\section*{Question}

I model the electrons in few-layer InSe as a two-dimensional gas in a single parabolic subband, with spin as the only degeneracy, so $g=2$. Singly charged impurities lie in the plane of the electrons. I am told that at low temperature, once the Thomas--Fermi wavevector $q_{\mathrm{TF}}$ far exceeds $2k_F$, the conductivity depends on neither the effective mass nor the dielectric constant. How does this come about, what is the prefactor, and which assumptions does it need?

\section*{Answer}

With the scattering rate taken in the first Born approximation, the limit is
\begin{equation}
\sigma_\infty=\frac{e^2}{h}\,\frac{g^2}{2\pi}\,\frac{n}{n_{\mathrm{imp}}},
\end{equation}
where $n$ and $n_{\mathrm{imp}}$ are the electron and impurity densities per area. Strong screening fixes the strength of each impurity at the inverse density of states. The mass in that strength then cancels the other masses in the conductivity. The Born approximation is a separate premise, and at $g=2$ it matters; I return to this before the numbers.

\subsection*{Premises and conventions}

I use SI units, $e>0$, and $h=2\pi\hbar$. Fourier transforms are $U(\mathbf q)=\int d^2r\,e^{-i\mathbf q\cdot\mathbf r}U(\mathbf r)$. The premises are:
\begin{enumerate}
\item The electrons form a sheet of zero thickness with energy $E_k=\hbar^2k^2/(2m)$ and $g$ equivalent spin and valley flavours. Impurities do not change the flavour.
\item The sheet lies between two dielectric half-spaces with relative permittivities $\kappa_1$ and $\kappa_2$. I write $\kappa=(\kappa_1+\kappa_2)/2$ and $\epsilon=\kappa\epsilon_0$.
\item The impurities have charge $Ze$ with $Z=\pm1$, lie in the sheet, and have independent random positions. They are the only scatterers.
\item The electrons screen linearly, in the random-phase approximation, and the temperature tends to zero at fixed density.
\item Transport follows the linearised Boltzmann equation, with the rate from one impurity in the first Born approximation.
\end{enumerate}

\subsection*{Step 1: density of states}

One flavour has $d^2k/(2\pi)^2=k\,dk/(2\pi)$ states per area after the angle is integrated. Since $dE=\hbar^2k\,dk/m$, the densities of states per flavour and in total are
\begin{equation}
N_1=\frac{m}{2\pi\hbar^2},\qquad D=gN_1=\frac{gm}{2\pi\hbar^2}.
\end{equation}
Filling the states up to $k_F$ gives
\begin{equation}
n=\frac{gk_F^2}{4\pi}.
\end{equation}

\subsection*{Step 2: the bare impurity}

A charge $Q$ on the interface has the potential $Q/(4\pi\epsilon r)$ in both half-spaces. This function satisfies Laplace's equation away from the charge, is continuous, and has no normal field on the interface. The flux of the displacement through the two hemispheres is
\begin{equation}
2\pi r^2\epsilon_0(\kappa_1+\kappa_2)\frac{Q}{4\pi\epsilon r^2}=Q,
\end{equation}
as Gauss's law requires.

For the Fourier transform of $1/r$, insert a factor $e^{-\eta r}$ and let $\eta\to0^+$ at the end. The radial integral comes first:
\begin{equation}
\int_0^{2\pi}\!d\varphi\int_0^\infty\!dr\,e^{-\eta r-iqr\cos\varphi}
=\int_0^{2\pi}\!\frac{d\varphi}{\eta+iq\cos\varphi}
=\frac{2\pi}{\sqrt{\eta^2+q^2}}\;\longrightarrow\;\frac{2\pi}{q}.
\end{equation}
The interaction energy of two electrons is therefore
\begin{equation}
v(q)=\frac{e^2}{2\epsilon q},
\end{equation}
and the bare energy of an electron near the impurity is $U_0(q)=-Zv(q)$.

\subsection*{Step 3: the response of the electrons}

Let $U$ be the total, screened potential energy. To first order it mixes a plane wave $\mathbf k$ with the waves $\mathbf k+\mathbf q$, with amplitudes $U(\mathbf q)/[A(E_k-E_{|\mathbf k+\mathbf q|})]$ in a sheet of area $A$. Two terms contribute to the density component at $\mathbf q$: admixture of $\mathbf k+\mathbf q$, and the complex conjugate of the admixture of $\mathbf k-\mathbf q$. Their sums over the filled circle are equal, as $\mathbf k\to-\mathbf k$ shows. Hence
\begin{equation}
\delta n(q)=-\Pi(q)U(q),\qquad
\Pi(q)=2g\,\mathrm P\!\!\int_{k<k_F}\!\frac{d^2k}{(2\pi)^2}\,\frac{1}{E_{|\mathbf k+\mathbf q|}-E_k}.
\end{equation}
The principal value, marked P, is the right prescription because contributions from pairs of occupied states cancel. The map $\mathbf k\to-\mathbf k-\mathbf q$ exchanges the two energies and reverses the sign of the denominator.

Put $\mathbf q$ along $x$. The denominator is $\hbar^2(q^2+2qk_x)/(2m)$, and the integral over $k_y$ gives $2\sqrt{k_F^2-k_x^2}$. With $t=k_x/k_F$ and $a=q/(2k_F)$,
\begin{equation}
\Pi(q)=\frac{gm}{\pi^2\hbar^2}\,\frac{k_F}{q}\,L(a),\qquad
L(a)=\mathrm P\!\!\int_{-1}^{1}\!dt\,\frac{\sqrt{1-t^2}}{t+a}.
\end{equation}
For $0<a<1$, use $1-t^2=(1-a^2)-(t+a)(t-a)$ to write
\begin{equation}
L(a)=(1-a^2)\,\mathrm P\!\!\int_{-1}^{1}\!\frac{dt}{(t+a)\sqrt{1-t^2}}
-\int_{-1}^{1}\!dt\,\frac{t-a}{\sqrt{1-t^2}}.
\end{equation}
The second integral, with its minus sign, equals $\pi a$. In the first, set $t=(1-u^2)/(1+u^2)$, which turns it into
\begin{equation}
\mathrm P\!\!\int_0^\infty\!\frac{2\,du}{(1+a)-(1-a)u^2}
=\frac{2}{\sqrt{1-a^2}}\;\mathrm P\!\!\int_0^\infty\!\frac{dw}{1-w^2}=0,
\end{equation}
where $u=w\sqrt{(1+a)/(1-a)}$. The last integral vanishes because $w\to1/w$ changes its sign. Thus $L(a)=\pi a$, and this extends to $a=1$ by direct integration of $\sqrt{(1-t)/(1+t)}$. The result is
\begin{equation}
\Pi(q)=\frac{gm}{\pi^2\hbar^2}\,\frac{k_F}{q}\,\frac{\pi q}{2k_F}=D
\qquad(0<q\le2k_F).
\end{equation}
Elastic scattering between two points of the Fermi circle transfers at most $2k_F$. The Thomas--Fermi form of the response therefore holds for every momentum transfer needed here.

\subsection*{Step 4: the screened impurity}

The total potential energy is that of the impurity plus that of the induced electrons:
\begin{equation}
U=U_0+v\,\delta n=-Zv-v\Pi U .
\end{equation}
Solving for $U$ with $\Pi=D$ gives
\begin{equation}
U(q)=-\frac{Ze^2}{2\epsilon(q+q_{\mathrm{TF}})}
=-\frac ZD\,\frac{q_{\mathrm{TF}}}{q+q_{\mathrm{TF}}},\qquad
q_{\mathrm{TF}}=\frac{e^2D}{2\epsilon}=\frac{gme^2}{4\pi\epsilon\hbar^2}.
\end{equation}
If $q_{\mathrm{TF}}\gg2k_F$, the last fraction tends to 1 for all $q\le2k_F$, so
\begin{equation}
U(q)\to-\frac ZD=-Z\,\frac{2\pi\hbar^2}{gm}.
\end{equation}
The charge $e$ and the permittivity have dropped out. The reason is neutrality: in this limit $\delta n=-DU=Z$, so the induced cloud contains one electron for $Z=1$ and lacks one for $Z=-1$. The potential has to be as strong as is needed to produce that cloud, and $D$ alone determines this strength.

\subsection*{Step 5: from scattering to conductivity}

For independent random impurities, the cross terms between different impurities average to zero when $\mathbf k'\ne\mathbf k$. Fermi's golden rule then gives the rate
\begin{equation}
W_{\mathbf k\mathbf k'}=\frac{2\pi}{\hbar}\,\frac{n_{\mathrm{imp}}}{A}\,
|U(|\mathbf k-\mathbf k'|)|^2\,\delta(E_k-E_{k'}).
\end{equation}
In a uniform field $\mathbf F$ the force is $-e\mathbf F$. With the Fermi function $f_0(E)$, its derivative $f_0'$, and the velocity $\mathbf v=\hbar\mathbf k/m$, the steady linearised Boltzmann equation is
\begin{equation}
-e\,\mathbf F\cdot\mathbf v\,f_0'=\sum_{\mathbf k'}W_{\mathbf k\mathbf k'}
\left(\delta f_{\mathbf k'}-\delta f_{\mathbf k}\right).
\end{equation}
Try $\delta f_{\mathbf k}=e\tau\,\mathbf F\cdot\mathbf v\,f_0'$. Energy conservation keeps $\tau$, $f_0'$ and the speed equal in both states. The component of $\mathbf v'$ perpendicular to $\mathbf v$ sums to zero, because scattering by $\theta$ and by $-\theta$ is equally likely. The right-hand side becomes $-e\tau\,\mathbf F\cdot\mathbf v\,f_0'\sum_{\mathbf k'}W_{\mathbf k\mathbf k'}(1-\cos\theta)$, so the trial function solves the equation if
\begin{equation}
\frac1\tau=\sum_{\mathbf k'}W_{\mathbf k\mathbf k'}(1-\cos\theta)
=\frac{2\pi}{\hbar}\,n_{\mathrm{imp}}N_1\int_0^{2\pi}\!\frac{d\theta}{2\pi}\,
|U(q_\theta)|^2(1-\cos\theta),
\end{equation}
with $q_\theta=2k_F\sin(\theta/2)$ on the Fermi circle. The density of final states is $N_1$, not $D$, because the flavour is conserved.

The current density is $-e$ times the sum of $\mathbf v\,\delta f$ over states. Averaging over direction replaces $\mathbf v(\mathbf F\cdot\mathbf v)$ by $v^2\mathbf F/2$, and at zero temperature $-f_0'$ is a delta function at the Fermi energy $E_F$. Hence
\begin{equation}
\sigma=e^2D\,\frac{v_F^2}{2}\,\tau=\frac{ne^2\tau}{m},
\end{equation}
where the last step uses $Dv_F^2/2=gk_F^2/(4\pi m)=n/m$.

\subsection*{Step 6: the strong-screening limit}

Now $|U|=1/D$ does not depend on angle, and the average of $1-\cos\theta$ is 1. Therefore
\begin{equation}
\frac1{\tau_\infty}=\frac{2\pi}{\hbar}\,n_{\mathrm{imp}}\,\frac{N_1}{D^2}
=\frac{2\pi}{\hbar}\,\frac{n_{\mathrm{imp}}}{g^2N_1}
=\frac{4\pi^2\hbar\,n_{\mathrm{imp}}}{g^2m}.
\end{equation}
The lifetime is proportional to $m$, while the conductivity contains $\tau/m$. The mass cancels:
\begin{equation}
\sigma_\infty=\frac{ne^2}{m}\,\frac{g^2m}{4\pi^2\hbar\,n_{\mathrm{imp}}}
=\frac{e^2}{h}\,\frac{g^2}{2\pi}\,\frac{n}{n_{\mathrm{imp}}}.
\end{equation}
One factor of $g$ comes from each of the two powers of $U$ in the rate. For $g=2$ the prefactor is $2/\pi$. The mobility $\mu_\infty=\sigma_\infty/(ne)=(e/h)\,g^2/(2\pi n_{\mathrm{imp}})$ does not depend on $n$.

\subsection*{Step 7: how close is the limit?}

Let $s=q_{\mathrm{TF}}/(2k_F)$. Keeping the full screened potential and setting $\varphi=\theta/2$ gives
\begin{equation}
\sigma=\frac{\sigma_\infty}{J(s)},\qquad
J(s)=\frac2\pi\int_0^\pi\!d\varphi\,\frac{\sin^2\varphi}{(1+\sin\varphi/s)^2}.
\end{equation}
The denominator lies between 1 and $(1+1/s)^2$, and $(2/\pi)\int_0^\pi\sin^2\varphi\,d\varphi=1$. This yields the bounds
\begin{equation}
\sigma_\infty\le\sigma\le\sigma_\infty\left(1+\frac1s\right)^2 .
\end{equation}
Expanding $J$ to first order in $1/s$, with $\int_0^\pi\sin^3\varphi\,d\varphi=4/3$, gives
\begin{equation}
\sigma=\sigma_\infty\left[1+\frac{16}{3\pi s}+O(s^{-2})\right].
\end{equation}
So $m$ and $\kappa$ return through $s$ when screening is finite.

The limit calls for a low electron density: from $n=gk_F^2/(4\pi)$,
\begin{equation}
s=\sqrt{\frac{n_*}{n}},\qquad n_*=\frac{g\,q_{\mathrm{TF}}^2}{16\pi}.
\end{equation}
The Boltzmann premise, in contrast, calls for a mean free path $\ell=v_F\tau$ with $k_F\ell\gg1$. In the limit,
\begin{equation}
k_F\ell=\frac{\hbar k_F^2\tau_\infty}{m}=\frac g\pi\,\frac n{n_{\mathrm{imp}}}.
\end{equation}
The two requirements together are $n_{\mathrm{imp}}\ll n\ll n_*$, up to factors of order $g$.

\subsection*{Step 8: what the Born premise means at $g=2$}

Strong screening does not make the scattering weak. The product of the potential and the density of states per flavour is $|U|N_1=1/g$, whatever the mass or permittivity. To see the consequence, sum all repeated scatterings from one impurity. This replaces $U$ in the rate by an amplitude $T$. Let $T$ be isotropic, as $U$ is in the limit. Conservation of probability, in the form of the optical theorem, then requires
\begin{equation}
-\operatorname{Im}T=\pi N_1|T|^2,\qquad\text{so}\qquad
T=-\frac{e^{i\delta}\sin\delta}{\pi N_1},
\end{equation}
with a real phase shift $\delta$. Inserting $|T|^2$ for $|U|^2$ gives
\begin{equation}
\frac1{\tau_\delta}=\frac{4\hbar\,n_{\mathrm{imp}}}{m}\sin^2\delta,\qquad
\sigma_\delta=\frac{e^2}{h}\,\frac{\pi}{2\sin^2\delta}\,\frac n{n_{\mathrm{imp}}}.
\end{equation}
The rate cannot exceed its value at $\sin^2\delta=1$. The Born rate is $(\pi/g)^2$ times this maximum. At $g=2$ the ratio is $\pi^2/4>1$, so the Born rate exceeds what isotropic elastic scattering permits, and the Born conductivity is too low within this model.

Neutrality supplies the phase shift. If the isotropic channel carries the whole screening charge, Friedel's sum rule reads $g\delta/\pi=Z$, so $|\delta|=\pi/g$ for $g\ge2$ and
\begin{equation}
\sigma_\delta=\frac{e^2}{h}\,\frac{\pi}{2\sin^2(\pi/g)}\,\frac n{n_{\mathrm{imp}}}
\;\longrightarrow\;\frac{e^2}{h}\,\frac{g^2}{2\pi}\,\frac n{n_{\mathrm{imp}}}
\qquad(g\to\infty).
\end{equation}
Mass and permittivity are absent here too. The Born prefactor $g^2/(2\pi)$ is the leading term for large $g$. For $g=2$ the phase-shift prefactor is $\pi/2$ in place of the Born value $2/\pi$.

\subsection*{Numerical illustration: a model of few-layer InSe}

Take $g=2$, an electron density of 10¹¹ cm$^{-2}$ and an impurity density of 5 × 10⁹ cm$^{-2}$. To check the screening condition I assume an effective mass of 0.15 free-electron masses and a mean relative permittivity $\kappa$ of 3. Both are model parameters, not measured properties of InSe.

The Fermi wavevector is 0.0793 nm$^{-1}$ and the Thomas--Fermi wavevector is 1.89 nm$^{-1}$, so $s$ is 11.9. The low-temperature condition compares $T$ with $E_F/k_B$, which is 18.5 K in this model. The limiting Born value of $k_F\ell$ is 12.7.

The strong-screening Born formula gives a conductivity of 12.7 $e^2/h$, or 4.93 × 10⁻⁴ S per square, and a mobility of 3.08 × 10⁴ cm$^2$/(V s). These three values contain neither assumed parameter. With the finite $s$ of the model, the Born conductivity is 14.6 $e^2/h$, which is 1.15 times the limiting value.

The Born conductivity falls towards its strong-screening limit as $s$ grows, and the first-order expansion of Step 7 merges with the full result at large $s$. Plotted is the ratio $\sigma/\sigma_\infty=1/J(s)$, which has no parameter besides $s$, so a change of $m$ or $\kappa$ at fixed density only moves the system along the curve. The vertical line marks the present model, at $s=$ 11.9.

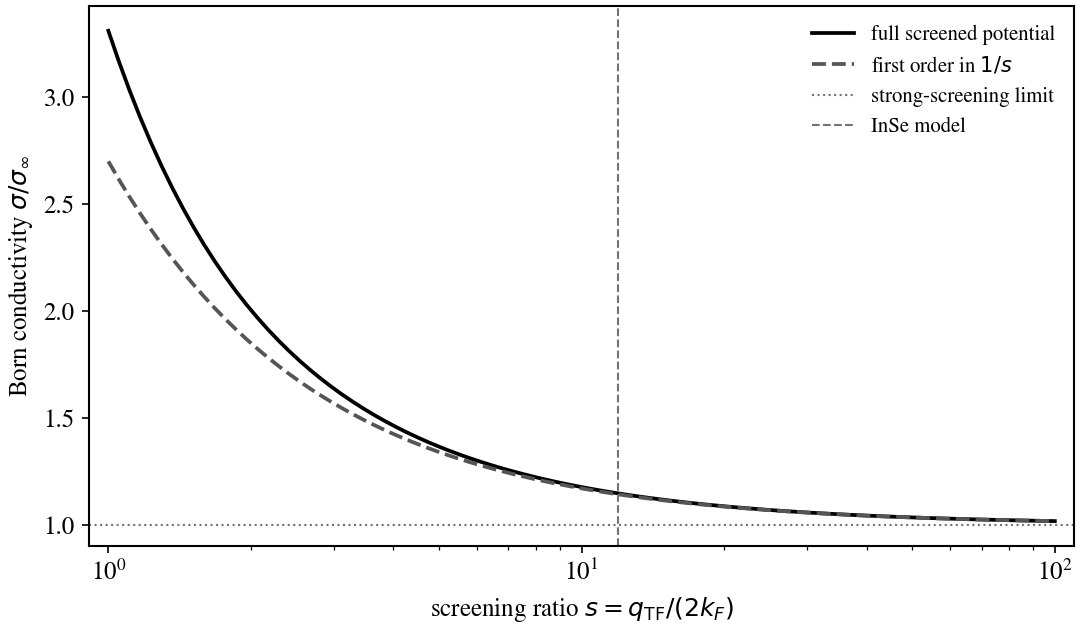

Replacing the Born premise by the isotropic phase shift of Step 8 gives 31.4 $e^2/h$ in the strong-screening limit. For $g=2$, then, the formula with $g^2/(2\pi)$ yields the first-Born conductivity of the model, and the phase-shift value is larger by the factor $\pi^2/4$.